Fastest wrinkle on a viscous layer: what the word "deep" assumes

Student: The rule says that a compressed film on a deep viscous liquid wrinkles fastest at k₀ = √(F/(3D)), with growth rate s₀ = F k₀/(3η). My system is a silicon dioxide skin on hot photoresist. The resist has a bottom. Why may I call it deep?

Lecturer: Let us find the line where depth enters, then put the bottom back. First the conventions. F is the compressive force per width, counted positive, D the bending stiffness per width, η the viscosity. The undisturbed film lies at z = 0, with z pointing up. Its deflection is w = a exp(st) cos kx, with small slope. The liquid is Newtonian and incompressible, and its inertia is left out, as are gravity, surface tension and the film's mass. For the flow, the film is a surface of zero thickness.

Student: Then the film obeys a beam equation?

Lecturer: Yes, in plane strain:

D w'''' + F w'' = upward load from the liquid.

Write the vertical velocity as v(z) cos kx and the horizontal one as −(v'/k) sin kx, which satisfies continuity. The horizontal Stokes equation gives the pressure amplitude

P = η(v''' − k²v')/k²,

and the vertical one then requires

v'''' − 2k²v'' + k⁴v = 0.

The film is bonded to the liquid and stiff against stretching, so to first order its horizontal velocity is zero: v'(0) = 0. Its vertical velocity has amplitude v(0) = V.

Student: That is two conditions for a fourth-order equation.

Lecturer: And there the assumption enters. The general solution contains exp(kz) and z exp(kz), which die out downward, and exp(−kz) and z exp(−kz), which grow downward. "Deep" means that we strike out the second pair. What remains is

v = V(1 − kz) exp(kz).

The normal stress amplitude in the liquid at the film is T = −P + 2ηv' = −ηv'''(0)/k² = 2ηkV. The load on the film is −T. With V = s a exp(st), the beam equation becomes

Dk⁴ − Fk² = −2ηks, so s = (Fk − Dk³)/(2η).

Setting ds/dk = 0 gives F = 3Dk², which is your k₀, and inserting it gives your s₀.

Student: Now the bottom. My resist sits on a wafer.

Lecturer: Take the wafer as rigid, at z = −H, with no slip. Then v and v' both vanish there, and all four solutions stay. Use ξ = k(z + H) and q = kH. Two combinations meet the conditions at the base:

f₁ = sinh ξ − ξ cosh ξ, f₂ = ξ sinh ξ.

Write S = sinh q and C = cosh q. The conditions at the film, v = V and v' = 0, fix

v = V [(S + qC) f₁ + qS f₂]/(S² − q²).

Its third derivative at the film gives

T = 2ηkV (SC + q)/(S² − q²).

So the deep growth rate is multiplied by

M(q) = (S² − q²)/(SC + q), that is, s = M(kH) (Fk − Dk³)/(2η).

Student: That is the full answer for a bonded film. Where is the first correction?

Lecturer: Put ε = exp(−2q). Then S² = (1 − ε)²/(4ε) and SC = (1 − ε²)/(4ε), so

M = [(1 − ε)² − 4q²ε]/[1 − ε² + 4qε].

Expand in ε:

M = 1 − g(q) + terms with ε² and higher powers,
g(q) = (4q² + 4q + 2) exp(−2q).

That is the first correction for large kH. It has no part in 1/q or 1/q²; each term carries the exponential.

Student: Why exp(−2q) and not exp(−q)? The flow has to travel down by H, not 2H.

Lecturer: The deep flow reaches the base with amplitudes that carry exp(−q), and so it violates the conditions there. The flow that repairs this must act back on the film, which costs another exp(−q).

Student: I have another objection. You glued the film to the resist. Suppose it slides freely. Does your correction collapse?

Lecturer: Let us calculate it. A sliding film exerts no shear stress, so v'(0) = 0 is replaced by v''(0) + k²v(0) = 0. The deep solution already satisfies this, since v''(0) = −k²V. Hence the deep formula holds for both contacts. With the base present, the new condition gives

v = V [(C + qS) f₁ + qC f₂]/(SC − q).

Now v' at the film no longer vanishes and has to be kept in T. The result is

T = 2ηkV (C² + q²)/(SC − q),
M_slide = (SC − q)/(C² + q²) = [1 − ε² − 4qε]/[(1 + ε)² + 4q²ε].

Expand it to first order in ε.

Student: The numerator gives −4q. The denominator gives −(2 + 4q²). Together that is −(4q² + 4q + 2). The same g!

Lecturer: So the two contacts share the first correction and part company at order ε².

Student: But the rule is about the fastest mode. If the bottom slows different waves differently, the maximum must move.

Lecturer: It does. Differentiate:

g'(q) = −8q² exp(−2q).

This is negative, so longer waves, with their smaller q, lose a larger fraction of their rate. The maximum therefore moves to shorter waves. To find how far, set k = k₀(1 + δ), q₀ = k₀H and ε₀ = exp(−2q₀). Since F = 3Dk₀², the deep rate is

s₀[3(1 + δ) − (1 + δ)³]/2 = s₀(1 − 3δ²/2 − δ³/2).

Keep the terms that fix the leading shift:

s/s₀ ≈ 1 − g(q₀) + 8q₀³ε₀ δ − 3δ²/2.

The maximum lies at

δ = (8/3) q₀³ exp(−2q₀).

The gain from moving there is of second order in ε₀. To first order, then,

k_fast = k₀[1 + (8/3) q₀³ exp(−2q₀)],
s_fast = s₀[1 − (4q₀² + 4q₀ + 2) exp(−2q₀)].

Student: Fine. Numbers, please. My oxide skin is 20 nm thick and the resist 1200 nm.

Lecturer: I will treat it as a model oxide skin, with an assumed plane-strain modulus E′ = 70 GPa and an assumed compressive stress of 100 MPa. For the hot resist I assume a viscosity of 10⁶ Pa s. With skin thickness h, F is stress times h, and D = E′h³/12. That gives F = 2 N/m and D = 4.67 × 10⁻¹⁴ N m.

Student: So k₀ is 3.78 per micrometre, and the wavelength 2π/k₀ is 1662 nm. There, I have you! The resist is thinner than one wavelength. How can that be deep?

Lecturer: Compare H with 1/k₀, not with 2π/k₀. Here q₀ = 4.54, and the exponential is exp(−2q₀) = 1.15 × 10⁻⁴.

Student: Then the correction is that number, and I can forget it?

Lecturer: Not so fast. The polynomial in front is 102. The first correction lowers the greatest growth rate by 1.18 %. For the wavenumber the factor in front is (8/3)q₀³ = 249, and the shift is 2.86 % upward. At this depth the wavenumber is changed by a larger fraction than the rate.

Student: Can I trust a first correction with such large factors in front of it?

Lecturer: Check it against the full M(q). We maximise s/s₀ numerically, without expanding:

Bonded film, first correction: rate down 1.18 %, wavenumber up 2.86 %.
Bonded film, full M: rate down 1.07 %, wavenumber up 2.40 %.
Sliding film, full M_slide: rate down 1.07 %, wavenumber up 2.37 %.

For the bonded film, the first correction overstates both changes. In absolute terms, the full M moves its fastest wavelength from 1662 nm to 1623 nm, and the time for growth by a factor e from 0.3969 s to 0.4012 s.

Student: You assumed the viscosity. If it is wrong by a factor of ten, so are your percentages.

Lecturer: The times change by that factor, the percentages do not. Neither k₀ nor M contains η. The percentages depend on q₀ alone, and for our skin

q₀ = (2H/h) √(stress/E′).

The assumed stress and modulus therefore do matter. A lower stress gives a longer wave and a smaller q₀, and the bottom is felt more strongly.

Student: And if I spin the resist to half the thickness?

Lecturer: With the same skin and stress, q₀ is halved to 2.27. For the bonded film the full M then lowers the greatest rate by 22.8 % and raises the wavenumber by 18.9 %. The loss of rate has grown by more than a factor of ten, although the depth changed by a factor of two.

Student: What would the first correction have told me there?

Lecturer: A loss of 33.9 % and a shift of 33.3 %. Both are too large, so at that depth you should maximise the full expression

s = M(kH) (Fk − Dk³)/(2η).

Student: So my test for "deep" is not whether H exceeds the wavelength.

Lecturer: Your test is whether (4q₀² + 4q₀ + 2) exp(−2q₀) and (8/3)q₀³ exp(−2q₀) are both below the error you can accept. For your 1200 nm of resist, a tolerance of five per cent on rate and wavenumber lets you keep the deep formula. At half that depth, it does not.

This test for "deep" sets the loss of the greatest rate and the upward shift of the fastest wavenumber against the tolerance. Both are plotted here against the resist thickness H for the bonded film, with h = 20 nm, a stress of 100 MPa and E′ = 70 GPa held fixed. As the resist gets thinner, all four curves rise through the tolerance, and the first correction runs further and further above the full result.

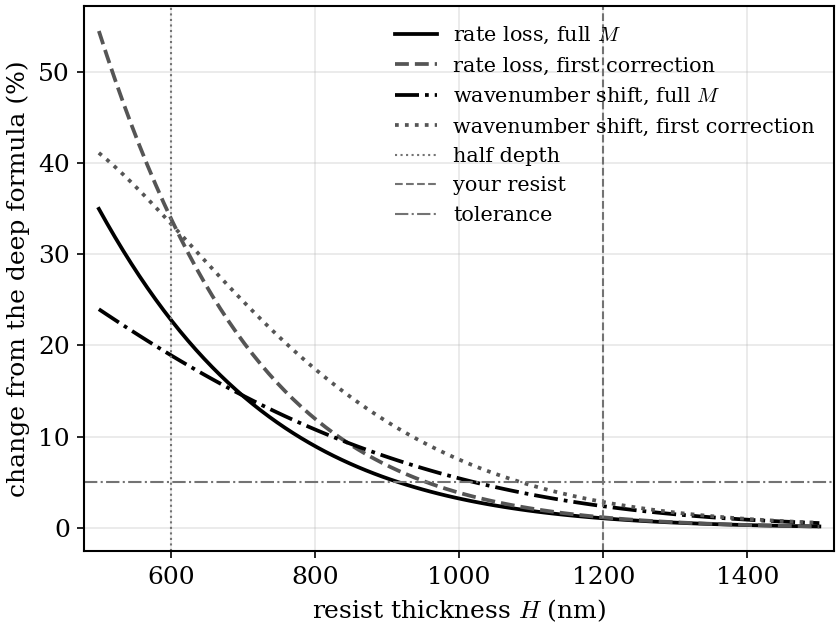

